# Net growth left by a clean deposition-etch supercycle

I want the largest film thickness that one supercycle can leave on the growth area if it also leaves the non-growth area free of islands. The supercycle consists of $N$ deposition cycles followed by an etch. The result I derive is

$$
B=g\left[N-\frac{N-N_d}{\rho}\right],\qquad N\ge N_d ,
$$

as an upper bound on the net gain, provided the film survives the etch. Here $g$ is the growth per cycle, $N_d$ the nucleation delay and $\rho$ the ratio of island to film etch rate.

## Premises and conventions

Thicknesses are measured normal to the surface. A cycle count refers to the end of that cycle.

1. **Film.** The growth area is flat. Each deposition cycle adds a thickness $g$ there, starting with the first cycle of the supercycle.
2. **Nuclei.** The non-growth area is the plane $z=0$, with the gas at $z>0$. The first nucleus appears at count $N_d$. Further nuclei may appear then or later. Nucleus $i$ sits at the point $\mathbf a_i$ of the plane, appears at count $N_i\ge N_d$, and has zero size at that count.
3. **Island growth.** Each later deposition cycle adds a layer of thickness $g$ to all exposed island surfaces. In other words, it fills every point with $z\ge0$ that lies within a distance $g$ of existing island material.
4. **Etch.** The etch is isotropic. When the film surface has receded by $x$, the island surfaces have receded by $y=\rho x$, with the same constant $\rho>0$ for all islands. The substrate is not etched.
5. **Separation.** The islands considered are far enough from the edge of the growth area that the film's sideways growth does not touch them.
6. **Clean.** The non-growth area is clean when no island material is left on it.

The islands have no prescribed density, and they may merge. I therefore need the etch depth that clears any such arrangement.

## Step 1: the shape of the islands

Take one nucleus at $\mathbf a$. Suppose that after some cycles its island is the half-ball of radius $r$ around $\mathbf a$, cut off by the plane. I check what one more cycle does.

- A newly filled point lies within $g$ of some point of the half-ball. By the triangle inequality its distance from $\mathbf a$ is at most $r+g$.
- Conversely, take a point with $z\ge0$ at a distance between $r$ and $r+g$ from $\mathbf a$. The straight segment from it to $\mathbf a$ stays in $z\ge0$, because a half-space is convex. The segment meets the half-ball after a length of at most $g$, so the point is filled.

The new island is thus the half-ball of radius $r+g$. Starting from $r=0$ at count $N_i$, the radius at count $N$ is $g(N-N_i)$.

With several nuclei, a point is filled if it lies within $g$ of at least one island. Growth therefore acts on each half-ball separately, and the total island material is the union

$$
K=\bigcup_i\left\{\mathbf r:\ z\ge0,\ |\mathbf r-\mathbf a_i|\le g(N-N_i)\right\}.
$$

This remains true when the half-balls overlap. Since $N_i\ge N_d$, no radius exceeds

$$
R=g(N-N_d),
$$

and the first nucleus has exactly this radius.

## Step 2: the etch depth that clears them

Let $G$ be the gas region above the non-growth area at the start of the etch, including its boundary. Isotropic recession by $y$ means that the gas region expands by $y$ into the solid. The convexity argument of Step 1 applies to this expansion too: successive recessions $y_1$ and $y_2$ have the same effect as one recession $y_1+y_2$. A point of island material is therefore removed once $y$ reaches its depth

$$
\delta(\mathbf r)=\text{distance from }\mathbf r\text{ to }G .
$$

Clearing the surface requires $y$ to reach the largest depth in $K$. I bound that depth from both sides.

**From below.** Let $\mathbf a_1$ be the site of the first nucleus. Every point with $z\ge0$ closer to $\mathbf a_1$ than $R$ is inside the solid. No point of $G$ can then be closer than $R$, so

$$
\delta(\mathbf a_1)\ge R .
$$

**From above.** No half-ball has a radius larger than $R$, so all island material lies at $z\le R$. Take any point of $K$ at height $z$. The point straight above it at height $R$ belongs to $G$, because everything higher is gas. Hence

$$
\delta(\mathbf r)\le R-z\le R .
$$

Together the two bounds give

$$
\max_{K}\delta=R=g(N-N_d).
$$

The surface is clean if and only if the islands have receded by $y\ge R$. Merging and later nucleation do not change this depth. The site of the first nucleus is among the last points to be cleared.

### A check on a single island

For one half-ball I can follow the whole etch. A point at distance $s$ from the nucleus has a squared distance

$$
R^2+s^2-2Rs\cos\theta
$$

to a point of the spherical surface, where $\theta$ is the angle between the two directions seen from the nucleus. The minimum is at $\theta=0$, which gives $\delta=R-s$. After a recession $y<R$, the material with $s<R-y$ is left. Its share of the initial volume is

$$
\frac{V(y)}{V(0)}=\frac{\int_0^{R-y}2\pi s^2\,ds}{\int_0^{R}2\pi s^2\,ds}=\left(1-\frac yR\right)^3 .
$$

It vanishes at $y=R$, in agreement with the general argument. At half the clearing depth, $1/8$ of the volume is left. The second half of the etch removes little island material, yet it costs as much film as the first half.

## Step 3: the cost to the film

By premise 4 the film recedes by $x=y/\rho$. The condition $y\ge R$ becomes

$$
x\ge\frac{R}{\rho}=\frac{g(N-N_d)}{\rho}.
$$

Let $H_0$ be the film thickness on the growth area before the supercycle. Deposition raises it to $H_0+gN$, and the etch then removes $x$, or the whole film if $x$ is larger than what is there. The final thickness is

$$
H_1=\max(0,\;H_0+gN-x).
$$

The right-hand side does not increase with $x$. Inserting the smallest permitted $x$ gives

$$
H_1\le\max(0,\;H_0+B),\qquad B=g\left[N-\frac{N-N_d}{\rho}\right].
$$

If the film survives the etch, its net gain is $H_1-H_0=gN-x\le B$. Equality holds when the etch stops at the moment the last island disappears. Any further etching lowers the gain by the extra film recession. For a supercycle that starts on a bare growth area, $H_0=0$, the thickness left is at most $\max(0,B)$.

## Step 4: what the bound says about $\rho$

I split $N$ into $N_d+(N-N_d)$:

$$
B=gN_d+g(N-N_d)\left(1-\frac1\rho\right).
$$

The first term is the film grown before any island exists. The second is the film grown alongside the islands, less what their removal costs. For $N>N_d$ there are three cases.

- **$\rho=1$.** The second term vanishes and $B=gN_d$, whatever the value of $N$. Each deposition cycle beyond the delay is cancelled by the etching it makes necessary. For $N\le N_d$ there is nothing of finite size to remove and the gain is at most $gN\le gN_d$. The gain of a clean supercycle therefore never exceeds $gN_d$ when $\rho=1$.
- **$\rho<1$.** The second term is negative, so $B<gN_d$, and $B$ falls as $N$ grows. It reaches zero at
$$
N=\frac{N_d}{1-\rho}.
$$
Beyond this count, a film started on a bare growth area is gone before the islands are.
- **$\rho>1$.** The second term is positive, and $B$ rises by $g(1-1/\rho)$ with each further deposition cycle. The bound then exceeds $gN_d$ and has no ceiling as $N$ increases.

When $B\ge0$, the share of the deposited film that can be kept is

$$
\varphi=\frac{B}{gN}=1-\frac1\rho\left(1-\frac{N_d}{N}\right).
$$

For $\rho\ge1$ and $N\to\infty$ it tends to $1-1/\rho$: the delay loses its influence on the share, and the etch ratio alone sets the limit.

For $\rho>1$ I can also solve for the number of deposition cycles at which the bound equals a wanted gain $\Delta\ge gN_d$. Setting $B=\Delta$ and collecting the terms in $N$,

$$
N\left(1-\frac1\rho\right)=\frac{\Delta}{g}-\frac{N_d}{\rho}
\quad\Longrightarrow\quad
N=\frac{\rho\Delta/g-N_d}{\rho-1}.
$$

If the result is not an integer, I round it up, since $B$ increases with $N$.

## Step 5: splitting the deposition

Now I add a premise for repeated supercycles: each etch restores the non-growth area, so that the full delay $N_d$ applies again, and the film resumes growth without delay. I divide a total of $M$ deposition cycles into $k$ equal supercycles, with $M/k$ an integer not smaller than $N_d$. If $B\ge0$ for each of them, Step 3 gives $H_1\le H_0+B$ each time, and the bounds add up:

$$
B_k=k\,g\left[\frac Mk-\frac{M/k-N_d}{\rho}\right]
=g\left[M\left(1-\frac1\rho\right)+\frac{kN_d}{\rho}\right].
$$

Each additional supercycle raises the total bound by $gN_d/\rho$. This is the film recession saved by one more use of the delay.

## Step 6: etching in whole cycles

Let one etch cycle remove a thickness $e$ of film, and hence $\rho e$ from the island surfaces. The smallest sufficient number of etch cycles is

$$
m=\left\lceil\frac{g(N-N_d)}{\rho e}\right\rceil .
$$

If the film survives, its net gain is $gN-me$. Rounding up adds less than one etch cycle, so

$$
B-e<gN-me\le B .
$$

## Step 7: which delay belongs in the formula

The delay in the derivation is the count at which the first nucleus appears. A delay can also be assigned from the mean thickness $\bar h$ of deposit on the non-growth area, by asking how many cycles a continuous film would lag behind:

$$
N_{\text{app}}=N-\frac{\bar h}{g}.
$$

All island material lies at $z\le R$, so $\bar h\le R$ and $N_{\text{app}}\ge N_d$. Putting $N_{\text{app}}$ in place of $N_d$ gives

$$
B_{\text{app}}=gN-\frac{\bar h}{\rho}\ \ge\ gN-\frac R\rho=B .
$$

This is still an upper bound, but when $\bar h<R$ it cannot be reached by a clean supercycle.

To put a number on the difference I need a model of the nuclei. Let all of them appear at count $N_d$, placed independently and at random with areal density $n$. At height $z<R$ each half-ball has a circular cross-section of radius $\sqrt{R^2-z^2}$. A point at that height is uncovered if no nucleus lies within this radius of its projection on the plane, which has the Poisson probability $\exp[-\pi n(R^2-z^2)]$. Integrating the covered fraction over height,

$$
\bar h=\int_0^R\left[1-e^{-\pi n(R^2-z^2)}\right]dz .
$$

Since $1-e^{-u}\le u$, it follows that

$$
\bar h\le n\int_0^R\pi(R^2-z^2)\,dz=\frac{2\pi}{3}nR^3 ,
$$

which is the density times the volume of one half-ball. The mean thickness thus tends to zero with the density of nuclei, while the clearing depth stays at $R$.

## Numerical illustration: TiN deposition with thermal etching

I take a model TiN process with $N_d=20$ and $N=60$ deposition cycles, started on a bare growth area. The assumed parameters are a growth per cycle $g=0.05$ nm, an etch ratio $\rho=1.5$, a film removal $e=0.06$ nm per thermal etch cycle, and a density of nuclei $n=0.01$ nm$^{-2}$. The results are those of this model.

**The bound.** Deposition gives a film of 3 nm. The first islands have grown for 40 cycles, so their radius, and with it the clearing depth, is $R=2$ nm. The film must recede by at least $R/\rho=1.33$ nm, which leaves

$$
B=1.67\ \text{nm}.
$$

This is a share $\varphi=0.556$ of the deposited film. With $\rho=1$ and all else unchanged, the bound would be $gN_d=1$ nm.

Beyond the nucleation delay, the bound rises with further deposition for $\rho>1$, stays at $gN_d$ for $\rho=1$ and falls for $\rho<1$. The plot shows this for four etch ratios, with $N_d=20$ and $g=0.05$ nm held fixed; up to $N_d$, where there is nothing to remove, all curves follow $gN$. At the lowest ratio, $\rho=0.75$, the bound is back to zero at $N=80$.

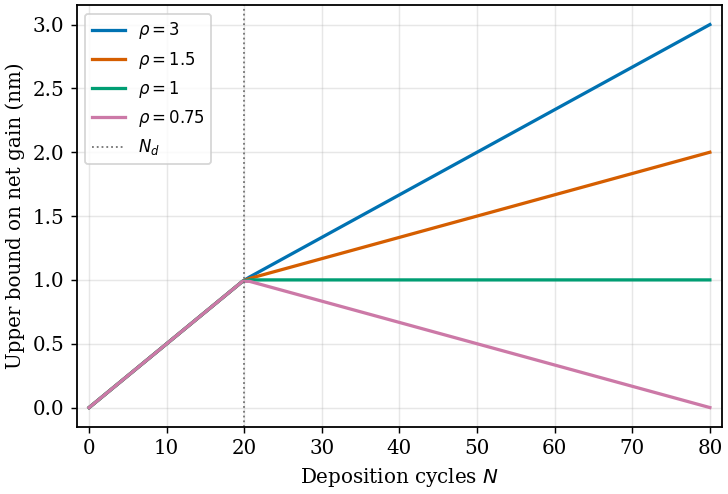

**Whole etch cycles.** The etch needs $m=23$ cycles. They remove 1.38 nm of film and leave 1.62 nm, which is below $B$ by less than one etch step.

**A larger gain.** For the bound to reach 2.5 nm in one supercycle, the formula of Step 4 requires $N=110$ deposition cycles.

**Two shorter supercycles.** If the 60 deposition cycles are split into two equal supercycles, and the etch restores the delay, the total bound rises from 1.67 nm to 2.33 nm.

**The wrong delay.** The integral of Step 7 gives a mean thickness $\bar h=0.159$ nm on the non-growth area, and hence an apparent delay of 56.8 cycles. Used in the formula, this delay would promise 2.89 nm instead of 1.67 nm. An etch planned on it would make the island surfaces recede by $\bar h$ and leave 77.9 % of the volume of an isolated island in place. For a clean surface the etch has to be planned on the first nucleus, and the net gain of this supercycle is then at most 1.67 nm.